Dear colleague,

Your capillary sensor's signal rises with flow, peaks and falls, so one reading can belong to two flows.

**Model.** Take an infinite capillary in steady state, with gas and wall sharing a temperature rise $\theta(x)$ that vanishes far away. A point heater supplies power $Q$ at $x=0$. The axial conductance times length $K$, loss coefficient per length $H$ and specific heat $c_p$ are constant. Mass flow $\dot m$ runs toward $+x$. With $C=\dot m c_p$,

$$K\theta''-C\theta'-H\theta+Q\delta(x)=0.$$

Continuity and the slope jump $-Q/K$ give $\theta=Qe^{ax-b|x|}/(2bK)$, where $a=\frac{1}{2}\frac{C}{K}$ and $b=\sqrt{a^2+H/K}$. Detectors at $\pm l$ read

$$\Delta T=\theta(l)-\theta(-l)=\frac{Q}{Kb}e^{-bl}\sinh al.$$

**Dimensions.** Six quantities ($\Delta T,Q,K,H,l,C$) in three dimensions (power, length, temperature) leave three groups:

$$p=\frac{1}{2}\frac{Cl}{K},\qquad \lambda=l\sqrt{\frac HK},\qquad f=\frac{K\Delta T}{Ql}=\frac{e^{-s}\sinh p}{s},$$

with $s=\sqrt{p^2+\lambda^2}$.

**Limits.** Insert $s\simeq\lambda+p^2/(2\lambda)$ for the first two rows and $s\simeq p+\lambda^2/(2p)$ for the others, then expand:

| Regime | Condition | $f$ with leading correction |
|---|---|---|
| Low flow | $p\ll\min(1,\lambda)$ | $\frac{pe^{-\lambda}}{\lambda}(1+\gamma p^2)$ |
| Strong loss | $\lambda\gg\max(1,p^2)$ | $\frac{e^{-\lambda}\sinh p}{\lambda}\left(1-\frac{p^2}{2\lambda}\right)$ |
| High flow | $p\gg\max(1,\lambda^2)$ | $\frac1{2p}\left(1-\frac{\lambda^2}{2p}\right)$ |
| Weak loss | $\lambda^2\ll\min(p,p^2)$ | $\frac{1-e^{-2p}}{2p}\left(1-\frac{\lambda^2(1+p)}{2p^2}\right)$ |

Here $\gamma=\frac16-\frac1{2\lambda}-\frac1{2\lambda^2}$ collects the contributions of $\sinh p$, $e^{-s}$ and $1/s$.

At low flow, $\Delta T\simeq\frac{1}{2}\frac{QC}{KH}\lambda e^{-\lambda}$, so the spacing with $\lambda=1$ maximizes your sensitivity. The cubic term reaches a fraction $\epsilon$ of the linear one at $p=\sqrt{\epsilon/|\gamma|}$; it vanishes for $\lambda=(3+\sqrt{21})/2$.

At high flow, $\Delta T\simeq(Q/C)(1-Hl/C)$: the gas carries the heater power downstream, and the signal falls as $1/\dot m$.

**Rollover.** Since $f$ is positive and vanishes in both flow limits, it has a maximum $f_r$ at some $p_r$. Setting $\partial_p\ln f=0$ gives $\coth p=p(1+s)/s^2$. With $u=p\tanh p$, this becomes

$$s=\tfrac12\left(u+\sqrt{u^2+4u}\right),\qquad \lambda^2=u(1+s)-p^2.$$

For small $p$, $u\simeq p^2-p^4/3$ and $s\simeq p+p^2/2$, so $\lambda^2\simeq p^3+p^4/6$. The weak-loss row shows a plateau, $f\simeq1-p-\lambda^2/(2p^2)$, for $\lambda\ll p\ll1$. Hence

$$p_r\simeq\lambda^{2/3}\left(1-\frac{\lambda^{2/3}}{18}\right),\qquad f_r\simeq1-\tfrac32\lambda^{2/3}\qquad(\lambda\ll1).$$

For large $p$, $u\simeq p$ and $s\simeq p+1-1/p$, so $\lambda^2\simeq2p-1$. With $f\simeq e^{p-s}/(2s)$,

$$p_r\simeq\frac{\lambda^2+1}{2},\qquad f_r\simeq\frac{1-\lambda^{-2}}{e\lambda^2}\qquad(\lambda\gg1).$$

To leading order, the rollover thus moves from $C=2(K^2H/l)^{1/3}$ to $C=Hl$; these laws cross at $\lambda=2^{3/4}$.

**Your silane line.** Take molecules of 32 amu and an upper calibration limit of 10 sccm (cm³/min of ideal gas at 273.15 K and 101.325 kPa), or 2.38 × 10⁻⁷ kg/s. I assume a heat capacity of 5 $k_B$ per molecule, $K$ = 2 × 10⁻⁶ W m/K, $H$ = 0.1 W/(m K), $l$ = 5 mm and $Q$ = 20 mW. The results belong to this model, which has $\lambda$ = 1.12. The unexpanded formulas give:

| Point | Flow (sccm) | $p$ | $\Delta T$ (K) |
|---|---|---|---|
| Calibration limit | 10 | 0.386 | 5.13 |
| Rollover | 31.9 | 1.23 | 8.93 |
| Same reading again | 104 | 4.03 | 5.13 |

The cubic term reaches 1% at 3.14 sccm. At your calibration limit the signal lies 9.20% below the linear law, against 10.2% from the cubic term alone. You are still on the rising branch, with rollover at 3.19 times that flow. A surge to 104 sccm, however, reproduces the full-scale signal, so $\Delta T$ alone cannot tell you that the flow is within range.

The signal $\Delta T$ is plotted against flow on logarithmic axes for this model, with $\lambda$ = 1.12 and $Q$ = 20 mW held fixed. It leaves the linear law, peaks at 8.93 K near 31.9 sccm and approaches $Q/C$ from below. The horizontal line at your full-scale signal cuts the curve at both 10 and 104 sccm, and any flow beyond the second crossing reads as if it were within range.

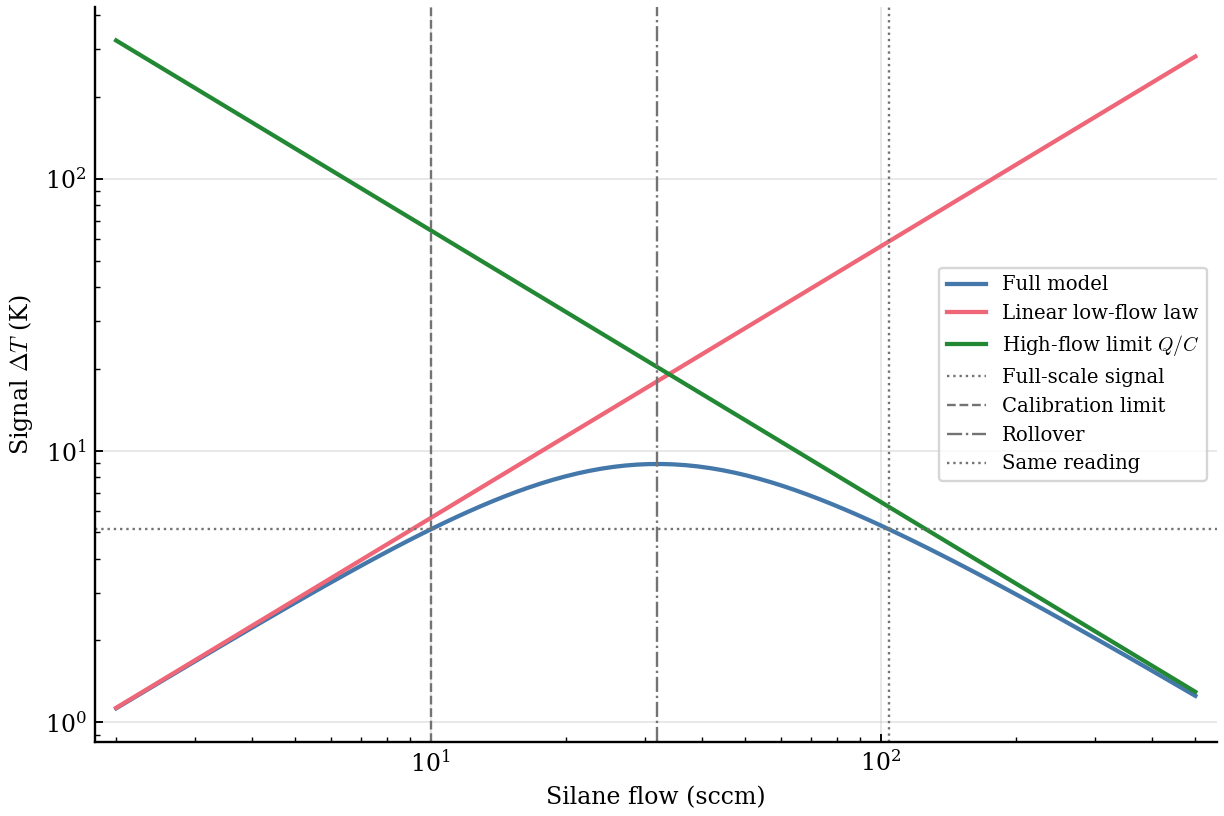

